\section*{Lateral-field tuning of the valley splitting and the dipole difference of valley states}

An electron in a silicon MOS dot has two low-lying valley states. A lateral electric field changes their energy separation, and this response determines how far apart the mean positions of the two states are. At each \textbf{Predict} prompt, cover the lines below it and write down your answer before reading on.

\subsection*{1. Premises and conventions}

The electron has charge $-e$ with $e>0$. The field $F$ points along the lateral axis $x$ when positive, so the force on the electron is
\begin{equation}
f=-eF .
\label{force}
\end{equation}
The axis $z$ is normal to the oxide. The model rests on four premises.

\begin{enumerate}
\item One vertical subband is kept, the magnetic field is zero, and spin is a spectator.
\item The lateral confinement is harmonic and isotropic, with mass $m$ and frequency $\omega$, and it is the same for both valleys. Its centre is $x=y=0$ when $F=0$.
\item The field is uniform over the dot and leaves the vertical state unchanged.
\item The valleys $|K\rangle$ and $|\bar K\rangle$, with wave numbers $+k_0$ and $-k_0$ along $z$, are coupled by a complex function $\Delta(x,y)$ set by the oxide interface.
\end{enumerate}

The Hamiltonian, measured from the subband energy, is
\begin{equation}
H=\frac{p_x^2+p_y^2}{2m}+\frac{m\omega^2}{2}(x^2+y^2)-fx+V,
\label{H}
\end{equation}
\begin{equation}
V=\Delta(x,y)\,|K\rangle\langle\bar K|+\Delta^*(x,y)\,|\bar K\rangle\langle K| .
\label{V}
\end{equation}
We work to first order in $V$: the energies and mean positions are expanded in a common scale factor of $\Delta$, with the shape of $\Delta(x,y)$ held fixed.

\subsection*{2. What the force does to the orbital}

\textbf{Predict.} Without valley coupling, does the force stretch the ground-state orbital, move it, or both?

Complete the square:
\begin{equation}
\frac{m\omega^2}{2}x^2-fx=\frac{m\omega^2}{2}(x-X)^2-\frac{f^2}{2m\omega^2},
\qquad X=\frac{f}{m\omega^2}.
\label{square}
\end{equation}
The oscillator keeps its frequency and is centred at $X$. The orbital therefore moves without changing shape. The constant energy in \eqref{square} is common to both valleys and cancels from their splitting.

With $\ell=\sqrt{\hbar/(m\omega)}$, the ground-state factor along $x$ and its probability density are
\begin{equation}
\varphi_0(x-X)=\frac{e^{-(x-X)^2/(2\ell^2)}}{\pi^{1/4}\ell^{1/2}},\qquad
\rho(x-X)=\frac{e^{-(x-X)^2/\ell^2}}{\sqrt{\pi}\,\ell}.
\label{rho}
\end{equation}
The factor along $y$ is $\varphi_0(y)$, which the force does not touch.

\subsection*{3. The valley splitting}

For $V=0$ the orbital ground state is doubly degenerate. Degenerate perturbation theory tells us to diagonalise $V$ within this doublet. Its off-diagonal element is the average of the coupling over the dot,
\begin{equation}
\Delta_d(X)=\iint \rho(x-X)\,\rho(y)\,\Delta(x,y)\,dx\,dy .
\label{Dd}
\end{equation}
Write $\Delta_d=|\Delta_d|e^{i\theta}$ and assume $\Delta_d\neq0$. The matrix
\begin{equation}
\begin{pmatrix}0&\Delta_d\\ \Delta_d^*&0\end{pmatrix}
\end{equation}
has eigenvalues $\pm|\Delta_d|$. The upper state $u$ and the lower state $l$ have the valley parts
\begin{equation}
|u\rangle,|l\rangle=\frac{1}{\sqrt2}\left(e^{i\theta/2}|K\rangle\pm e^{-i\theta/2}|\bar K\rangle\right),
\label{states}
\end{equation}
with the plus sign for $u$. Hence
\begin{equation}
E_v=E_u-E_l=2|\Delta_d(X)| .
\label{Ev}
\end{equation}

The force enters \eqref{Ev} through $X$. The chain rule with \eqref{square} gives
\begin{equation}
\frac{dE_v}{df}=\frac{1}{m\omega^2}\frac{dE_v}{dX},
\label{dEdf}
\end{equation}
and \eqref{force} turns this into the tuning rate
\begin{equation}
\frac{dE_v}{dF}=-\frac{e}{m\omega^2}\frac{dE_v}{dX}.
\label{tuning}
\end{equation}
The minus sign records that an electron moves against the field.

\subsection*{4. The same slope as a difference in position}

\textbf{Predict.} Which operator does $H$ give when it is differentiated with respect to $f$?

From \eqref{H}, $\partial H/\partial f=-x$. The Hellmann--Feynman theorem, applied to each normalised, nondegenerate eigenstate, gives $dE_u/df=-\langle x\rangle_u$ and $dE_l/df=-\langle x\rangle_l$. Define $\delta x=\langle x\rangle_u-\langle x\rangle_l$ and subtract:
\begin{equation}
\frac{dE_v}{df}=-\delta x .
\label{HF}
\end{equation}
Comparison with \eqref{dEdf} yields
\begin{equation}
\boxed{\;\delta x=-\frac{1}{m\omega^2}\frac{dE_v}{dX}\;}
\label{main}
\end{equation}
and, with \eqref{tuning},
\begin{equation}
\boxed{\;\frac{dE_v}{dF}=e\,\delta x=-(p_u-p_l)\;}
\label{dipole}
\end{equation}
where $p_u=-e\langle x\rangle_u$ and $p_l=-e\langle x\rangle_l$ are the static dipole moments along $x$.

The sign in \eqref{main} has a mechanical reading. The energy $+|\Delta_d|$ of the upper state acts as an extra potential for the dot centre, and pushes it towards smaller splitting. The energy $-|\Delta_d|$ of the lower state pushes it the opposite way. The spring constant $m\omega^2$ converts both forces into displacements.

\subsection*{5. A puzzle, and its resolution}

\textbf{Predict.} Section 3 gave both valley states the same orbital density, centred at $X$. How can their mean positions differ?

The shared orbital belongs to the states at zeroth order in $V$. The difference $\delta x$ is of first order, so the first-order change of the states is needed. We now calculate it without using the Hellmann--Feynman theorem.

The first excited factor along $x$ is $\varphi_1(x-X)=\sqrt2\,\dfrac{x-X}{\ell}\,\varphi_0(x-X)$. The operator $x-X$ connects the ground orbital to this one excited orbital, with the matrix element
\begin{equation}
\langle\varphi_1|(x-X)|\varphi_0\rangle=\frac{\ell}{\sqrt2}.
\label{x01}
\end{equation}
It is diagonal in the valley index. Mixing between $u$ and $l$ inside the ground doublet therefore leaves $\langle x\rangle$ unchanged at first order, and the admixed excited orbital must carry the same valley part as the state itself.

Define
\begin{equation}
\Delta_{10}=\iint\varphi_1(x-X)\,\varphi_0(x-X)\,\rho(y)\,\Delta(x,y)\,dx\,dy .
\end{equation}
With the valley parts \eqref{states}, the element of $V$ that excites the orbital and keeps the valley part is $+\mathrm{Re}(e^{-i\theta}\Delta_{10})$ for $u$ and $-\mathrm{Re}(e^{-i\theta}\Delta_{10})$ for $l$. The energy denominator is $-\hbar\omega$. First-order perturbation theory gives
\begin{equation}
\langle x\rangle_{u,l}=X\mp\frac{2}{\hbar\omega}\,\frac{\ell}{\sqrt2}\,\mathrm{Re}\!\left(e^{-i\theta}\Delta_{10}\right),
\end{equation}
and therefore
\begin{equation}
\delta x=-\frac{2\sqrt2\,\ell}{\hbar\omega}\,\mathrm{Re}\!\left(e^{-i\theta}\Delta_{10}\right).
\label{direct}
\end{equation}

To recognise the slope of the splitting in this expression, differentiate the density:
\begin{equation}
\frac{\partial\rho(x-X)}{\partial X}=\frac{2(x-X)}{\ell^2}\rho(x-X)
=\frac{\sqrt2}{\ell}\,\varphi_1(x-X)\,\varphi_0(x-X).
\end{equation}
Inserted into \eqref{Dd}, this means $d\Delta_d/dX=\sqrt2\,\Delta_{10}/\ell$. Since $d|\Delta_d|/dX=\mathrm{Re}(e^{-i\theta}\,d\Delta_d/dX)$, equation \eqref{direct} becomes
\begin{equation}
\delta x=-\frac{2\ell^2}{\hbar\omega}\frac{d|\Delta_d|}{dX}
=-\frac{1}{m\omega^2}\frac{dE_v}{dX},
\end{equation}
where $\ell^2/(\hbar\omega)=1/(m\omega^2)$ was used. This is \eqref{main} again. The excited-orbital admixture that separates the states also fixes the slope of their splitting.

\subsection*{6. Two quick tests of understanding}

\textbf{Predict.} Let $\Delta=d+gx$ with real $d$ and $g$. What is $\delta x$?

The states $(|K\rangle\pm|\bar K\rangle)/\sqrt2$ now decouple, and their potentials at $f=0$ are
\begin{equation}
\frac{m\omega^2}{2}x^2\pm(d+gx)=\frac{m\omega^2}{2}\left(x\pm\frac{g}{m\omega^2}\right)^2\pm d-\frac{g^2}{2m\omega^2}.
\end{equation}
For $d>0$ the plus sign belongs to the upper ground state. The two oscillators are displaced in opposite directions, so $\delta x=-2g/(m\omega^2)$. Equation \eqref{main} gives the same value, because $E_v=2(d+gX)$ near $X=0$.

\textbf{Predict.} Let $\Delta=\Delta_0e^{-iqx}$ with real $q$ and $\Delta_0>0$, so that the phase of the coupling varies steadily across the dot. Is there a dipole difference?

The Gaussian average is $\Delta_d=\Delta_0e^{-iqX}e^{-q^2\ell^2/4}$. Its modulus does not depend on $X$, so $\delta x=0$ at first order. A uniform phase gradient alone does not separate the states; the modulus of the averaged coupling has to change with position.

\subsection*{7. A rough oxide with two heights}

Let the interface height be $\zeta(x,y)$. As a model, the vertical envelope follows the interface rigidly, and the valley wave functions enter through their factors $e^{\pm ik_0z}$. The intervalley element contains $e^{-2ik_0z}$, so a shift of the interface by $\zeta$ multiplies it by a phase:
\begin{equation}
\Delta(x,y)=\Delta_0\,e^{-2ik_0\zeta(x,y)},\qquad \Delta_0>0 .
\end{equation}
The choice of a positive $\Delta_0$ fixes an overall phase that drops out of $|\Delta_d|$. Let the roughness consist of regions at $\zeta=0$ and raised regions at $\zeta=h_s$. Denote by $P(X)$ the probability of finding the dot electron under the raised regions, calculated with the density \eqref{rho}, and set $\phi=2k_0h_s$. Then
\begin{equation}
\Delta_d=\Delta_0\left[1-P+Pe^{-i\phi}\right].
\end{equation}

\textbf{Predict.} At which $P$ is the splitting smallest?

The squared modulus of the bracket is $(1-P)^2+P^2+2P(1-P)\cos\phi$, which gives
\begin{equation}
E_v=2\Delta_0S,\qquad S=\sqrt{1-4P(1-P)\sin^2(\phi/2)} .
\label{S}
\end{equation}
When $\sin(\phi/2)\neq0$, the minimum is at $P=1/2$, where the two heights carry equal weight. Differentiation gives
\begin{equation}
\frac{dE_v}{dX}=-\frac{4\Delta_0\sin^2(\phi/2)\,(1-2P)}{S}\,\frac{dP}{dX}.
\label{slope}
\end{equation}

Take raised strips $a_j<x<b_j$ that run along $y$. Integration of \eqref{rho} over them yields
\begin{equation}
P=\frac12\sum_j\left[\mathrm{erf}\frac{b_j-X}{\ell}-\mathrm{erf}\frac{a_j-X}{\ell}\right],
\label{P}
\end{equation}
\begin{equation}
\frac{dP}{dX}=\sum_j\left[\rho(a_j-X)-\rho(b_j-X)\right].
\label{dP}
\end{equation}

\subsection*{8. Numerical illustration}

Consider a MOS dot with $\hbar\omega=8$~meV. The remaining parameters are assumed: lateral mass $m=0.2\,m_e$, where $m_e$ is the free-electron mass, valley wave number $k_0=10$~nm$^{-1}$, step height $h_s=0.14$~nm and local coupling $\Delta_0=0.1$~meV. The roughness is represented by two raised strips with assumed edges,
\begin{equation}
-20\ \mathrm{nm}<x<-12\ \mathrm{nm},\qquad
6\ \mathrm{nm}<x<16\ \mathrm{nm}.
\end{equation}
The results belong to this model.

\textbf{Predict.} The near edge of the right strip is closer to the dot centre than that of the left strip. If the electron moves right, does $E_v$ rise or fall?

The orbital length is $\ell=6.90$~nm and the spring constant is $m\omega^2=0.168$~meV/nm$^2$. At $F=0$, equations \eqref{P} and \eqref{dP} give
\begin{equation}
P=0.116,\qquad \frac{dP}{dX}=0.0341\ \mathrm{nm}^{-1}.
\end{equation}
Moving right increases the weight under the raised strips. Because $P<1/2$, this lowers the splitting. Equations \eqref{S} and \eqref{slope} give
\begin{equation}
E_v=0.155\ \mathrm{meV},\qquad
\frac{dE_v}{dX}=-0.0131\ \mathrm{meV/nm}.
\end{equation}

The first-order treatment can be checked against the next term. Since $V^2=\Delta_0^2$ here and every excited orbital lies at least $\hbar\omega$ higher, the second-order energy corrections in the doublet are at most $\Delta_0^2/(\hbar\omega)=0.00125$~meV in magnitude. This bound is less than a tenth of $|\Delta_d|=0.0776$~meV.

From \eqref{main} and \eqref{dipole},
\begin{equation}
\delta x=0.0780\ \mathrm{nm},\qquad
\frac{dE_v}{dF}=0.0780\ e\,\mathrm{nm},\qquad
p_u-p_l=-0.0780\ e\,\mathrm{nm}.
\end{equation}
The upper valley state sits to the right of the lower one, on the side where the splitting is smaller.

Now apply a field $F=20000$~V/m along $+x$. The dot centre moves to $X=-0.119$~nm, away from the right strip. The linear result predicts a change
\begin{equation}
\Delta E_v\simeq eF\,\delta x=0.00156\ \mathrm{meV}.
\end{equation}
Evaluating \eqref{S} at the displaced centre and subtracting its zero-field value gives $0.00153$~meV. The two changes agree within five per cent, and both are positive: this field increases the valley splitting.

The full splitting passes through a maximum at positive field and then falls, while the linear result keeps rising. Both are plotted against $eF$ for the same two strips, with $\hbar\omega=8$ meV and $\Delta_0=0.1$ meV held fixed. The two curves touch at $F=0$, and away from it the full splitting lies below the line on both sides.

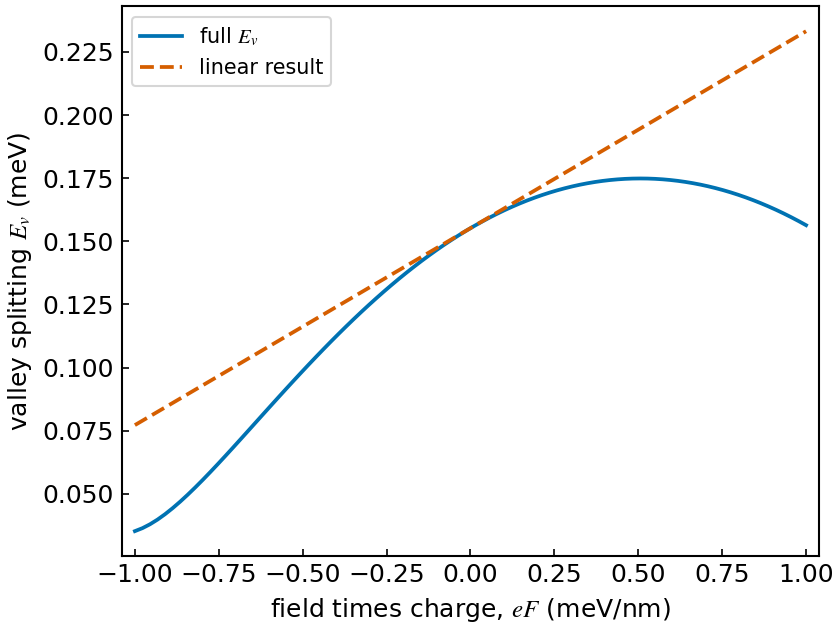

